# Appendix: Composition modulation over a rough nickel–copper surface

## 1. Premises and general statement

A nickel–copper film grows from an electrolyte that lies on the side of larger $y$. Its surface is $y=b\cos kx$, with $b>0$ and wavelength $\lambda=2\pi/k$. Copper ions cross a stagnant layer by steady diffusion with constant diffusivity $D$. Their concentration $c$ equals $c_0$ on the plane $y=d$, with $d>b$, and vanishes on the film, which is the premise of diffusion-limited deposition. Thus

$$\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial y^2}=0 .$$

Nickel deposits at a uniform molar rate $j_{\rm Ni}$ per unit of true surface area. The surface is treated as fixed while the increment of deposit under consideration forms. Fluxes towards the film are counted as positive, and the local copper mole fraction of the increment is

$$X=\frac{j_{\rm Cu}}{j_{\rm Cu}+j_{\rm Ni}} .$$

On a flat film, $b=0$, the copper flux is $j_0=Dc_0/d$. The corresponding mole fraction is called $X_0$, so that $j_{\rm Ni}=j_0(1-X_0)/X_0$.

To first order in $b$ the concentration is

$$\frac{c}{c_0}=\frac{y}{d}-\frac{b}{d}\,\frac{\sinh k(d-y)}{\sinh kd}\cos kx .$$

This field satisfies Laplace's equation and equals 1 at $y=d$. At $y=b\cos kx$ its two terms cancel to first order. The slope of the surface and the derivative $\partial c/\partial x$ are both of first order, so the normal derivative differs from $\partial c/\partial y$ at second order. Hence

$$\frac{j_{\rm Cu}}{j_0}=1+kb\coth(kd)\cos kx+O(b^2).$$

Since $dX/dj_{\rm Cu}=X_0(1-X_0)/j_0$ at the flat state, the general statement follows:

$$\boxed{\;\delta X=X_0(1-X_0)\,kb\coth(kd)\cos kx\;}$$

Crests, which point into the electrolyte, are richer in copper. The expansion parameter is $kb\coth kd$. From $\coth kd\ge1$ and $\tanh kd\le kd$ it is at least as large as both $kb$ and $b/d$. From $\coth kd-1=2/(e^{2kd}-1)\le1/(kd)$ it is at most $kb+b/d$. It is therefore small when $kb\ll1$ and $b\ll d$ hold together.

## 2. The smallest model: two coefficients

The model keeps one laterally uniform term and one cosine:

$$c=c_0-G(d-y)-E\cos(kx)\sinh k(d-y).$$

For any $G$ and $E$ this solves Laplace's equation and gives $c=c_0$ at $y=d$. The two coefficients are fixed by placing the film at the crest $(0,b)$ and at the trough $(\pi/k,-b)$:

$$\begin{aligned}
G(d-b)+E\sinh k(d-b)&=c_0,\\
G(d+b)-E\sinh k(d+b)&=c_0 .
\end{aligned}$$

With the length

$$q=b\coth(kd)\tanh(kb),$$

the solution of this pair of linear equations is

$$G=\frac{c_0}{d-q},\qquad E=\frac{b\,G}{\sinh(kd)\cosh(kb)} .$$

Because $b<d$, it follows that $\tanh kb<\tanh kd$ and $q<b<d$. Both coefficients are therefore positive.

The film surface of the model is the contour $c=0$. Between crest and trough it obeys

$$y=q+b\,\frac{\sinh k(d-y)}{\sinh(kd)\cosh(kb)}\cos kx .$$

Expansion in $b$ at fixed $k$ and $d$ gives

$$y=b\cos kx+kb^2\coth(kd)\sin^2kx+O(b^3).$$

The contour has the crest and trough heights of the cosine and departs from it at second order in between. For this contour the two-term field is an exact solution of the diffusion problem.

The contour is single-valued under one condition. In the strip $-b\le y\le d$ the derivative $\partial c/\partial y$ is smallest at the trough. It is positive there, and hence throughout the strip, if

$$kb\,(\coth kd+\tanh kb)<1 .$$

On the line $y=-b$ the concentration is zero or negative, and on $y=b$ it is zero or positive. Under the condition above there is then one zero for each $x$, and $c$ is positive between the film and the plane $y=d$.

## 3. Fluxes in closed form

At crest and trough the surface normal is parallel to $y$, and the copper flux is $D\,\partial c/\partial y$. Inserting $G$ and $E$, and expanding $\cosh k(d\mp b)$ by the addition theorem, gives

$$f_\pm\equiv\frac{j_\pm}{j_0}=\frac{1-kb\tanh kb\pm kb\coth kd}{1-q/d},$$

with the upper sign for the crest. The lateral average of the flux through the plane $y=d$ is $DG$, because the cosine averages to zero. Measured against this average, the crest–trough contrast is

$$\frac{j_+-j_-}{2DG}=kb\coth kd .$$

The factor of the general statement thus appears here without expansion in $b$.

A third point is available in closed form. Where $\cos kx=0$, the contour lies at $y=q$. The gradient there has both components, and its magnitude gives

$$f_{\rm n}=\frac{1}{1-q/d}\sqrt{1+\left[\frac{kb\sinh k(d-q)}{\sinh(kd)\cosh(kb)}\right]^2}.$$

Its expansion is

$$f_{\rm n}=1+\frac{kb^2\coth kd}{d}+\frac{k^2b^2}{2}+O(b^3).$$

It has no first-order term, in agreement with $\cos kx=0$ in the general statement.

## 4. Composition and comparison

With the uniform nickel rate, each flux ratio $f$ gives the mole fraction

$$X=\frac{X_0f}{1-X_0+X_0f},\qquad
X-X_0=\frac{X_0(1-X_0)(f-1)}{1+X_0(f-1)} .$$

$X$ increases with $f$, and $f_+>f_-$. The crest is therefore richer in copper than the trough for every $b$ that meets the condition of Section 2.

Differentiation at $b=0$ gives

$$\left.\frac{dX_\pm}{db}\right|_{b=0}=\pm X_0(1-X_0)\,k\coth kd .$$

These are the slopes of the general statement at $\cos kx=\pm1$. For finite $b$, half the crest–trough difference is

$$\frac{X_+-X_-}{2}=X_0(1-X_0)\,kb\coth(kd)\;\rho,$$

$$\rho=\frac{1}{(1-q/d)(1-X_0+X_0f_+)(1-X_0+X_0f_-)} .$$

The replacement $b\to-b$ exchanges $f_+$ and $f_-$ and leaves $q$ unchanged. The correction factor $\rho$ is therefore even in $b$:

$$\rho=1+Kb^2+O(b^4),$$

$$K=(1-2X_0)\frac{k\coth kd}{d}+2X_0k^2+X_0^2k^2\coth^2kd .$$

The sign of $K$ follows with $u=kd\coth kd\ge1$:

$$Kd^2=u(1-2X_0+X_0^2u)+2X_0(kd)^2\ge u(1-X_0)^2+2X_0(kd)^2>0 .$$

For sufficiently small $b$, the half-difference of the model thus exceeds the first-order amplitude, by a relative amount $Kb^2$ at leading order. This second-order coefficient belongs to the model contour. The first-order coefficient is shared with the cosine surface, since the two surfaces agree to that order.

The first-order amplitude has two limits at given $X_0$. For $kd\to\infty$ at fixed $kb$ it tends to $X_0(1-X_0)kb$, which, for given $X_0$, does not depend on the layer thickness. For $kd\to0$ at fixed $b/d$ it tends to $X_0(1-X_0)b/d$, which is the effect of the local layer thickness $d-b\cos kx$ to first order.

## 5. Numbers for a model film

Take a wavelength of 20 µm, an assumed layer thickness $d$ of 5 µm and an assumed flat-film copper fraction $X_0$ of 0.2. Then $kd$ is 1.57 and $\coth kd$ is 1.09. The table gives three surface amplitudes. The columns "crest", "node" and "trough" contain $X-X_0$ of the two-coefficient model at $\cos kx=1,0,-1$. The last column is the amplitude $X_0(1-X_0)kb\coth kd$ of the general statement.

| $b$ (µm) | $kb\coth kd$ | crest | node | trough | half-difference | first order |
|---|---|---|---|---|---|---|
| 0.1 | 0.0343 | 0.00540 | 1.88 × 10⁻⁴ | −0.00557 | 0.00549 | 0.00548 |
| 0.5 | 0.171 | 0.0258 | 0.00458 | −0.0302 | 0.0280 | 0.0274 |
| 1 | 0.343 | 0.0503 | 0.0170 | −0.0692 | 0.0598 | 0.0548 |

All three amplitudes satisfy the condition for a single-valued contour. In each row the half-difference exceeds the first-order amplitude. The relative excess is 0.0853 % in the first row, 2.16 % in the second and 9.05 % in the third. The leading term $Kb^2$ gives 0.0853 %, 2.13 % and 8.53 % for the same rows.

For the middle row, the copper fraction is 0.226 at the crest and 0.170 at the trough. The general statement gives 0.227 and 0.173. These values belong to the model film with the stated layer thickness and flat-film composition.

The surface amplitude $b$ is varied in the plot of $X-X_0$ at crest, node and trough, with the wavelength fixed at 20 µm, $d$ at 5 µm and $X_0$ at 0.2. The crest and trough curves of the model start along the straight lines of the general statement and then both bend below them, the trough much further at the larger amplitudes. The node, which has no first-order term, rises slowly from zero.

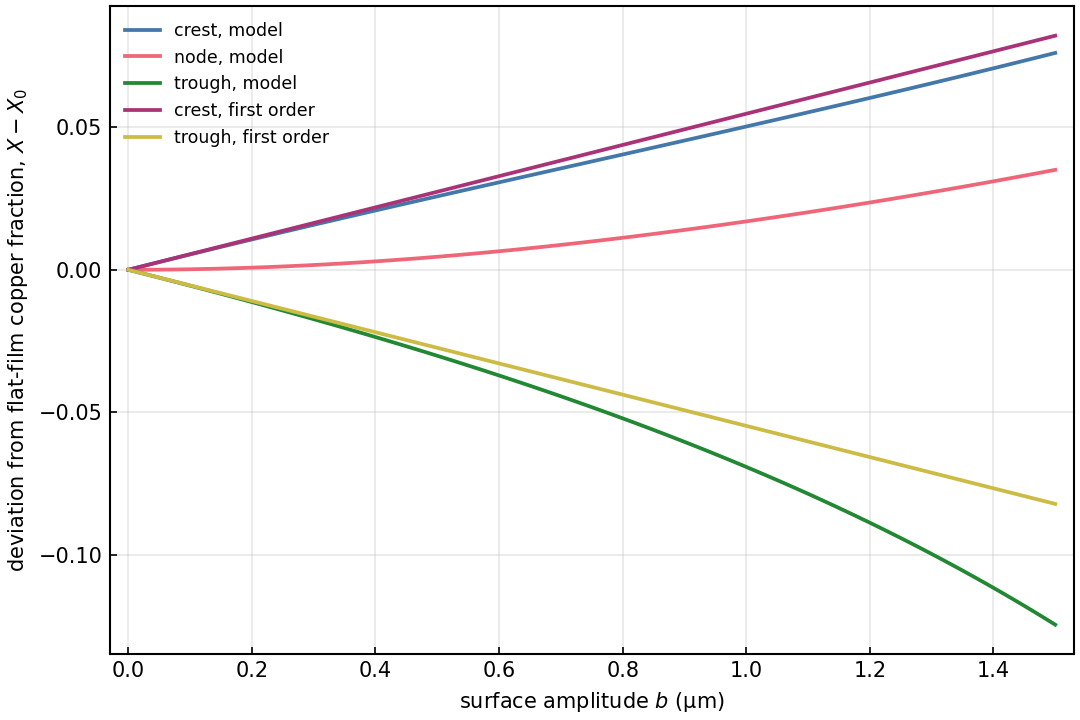

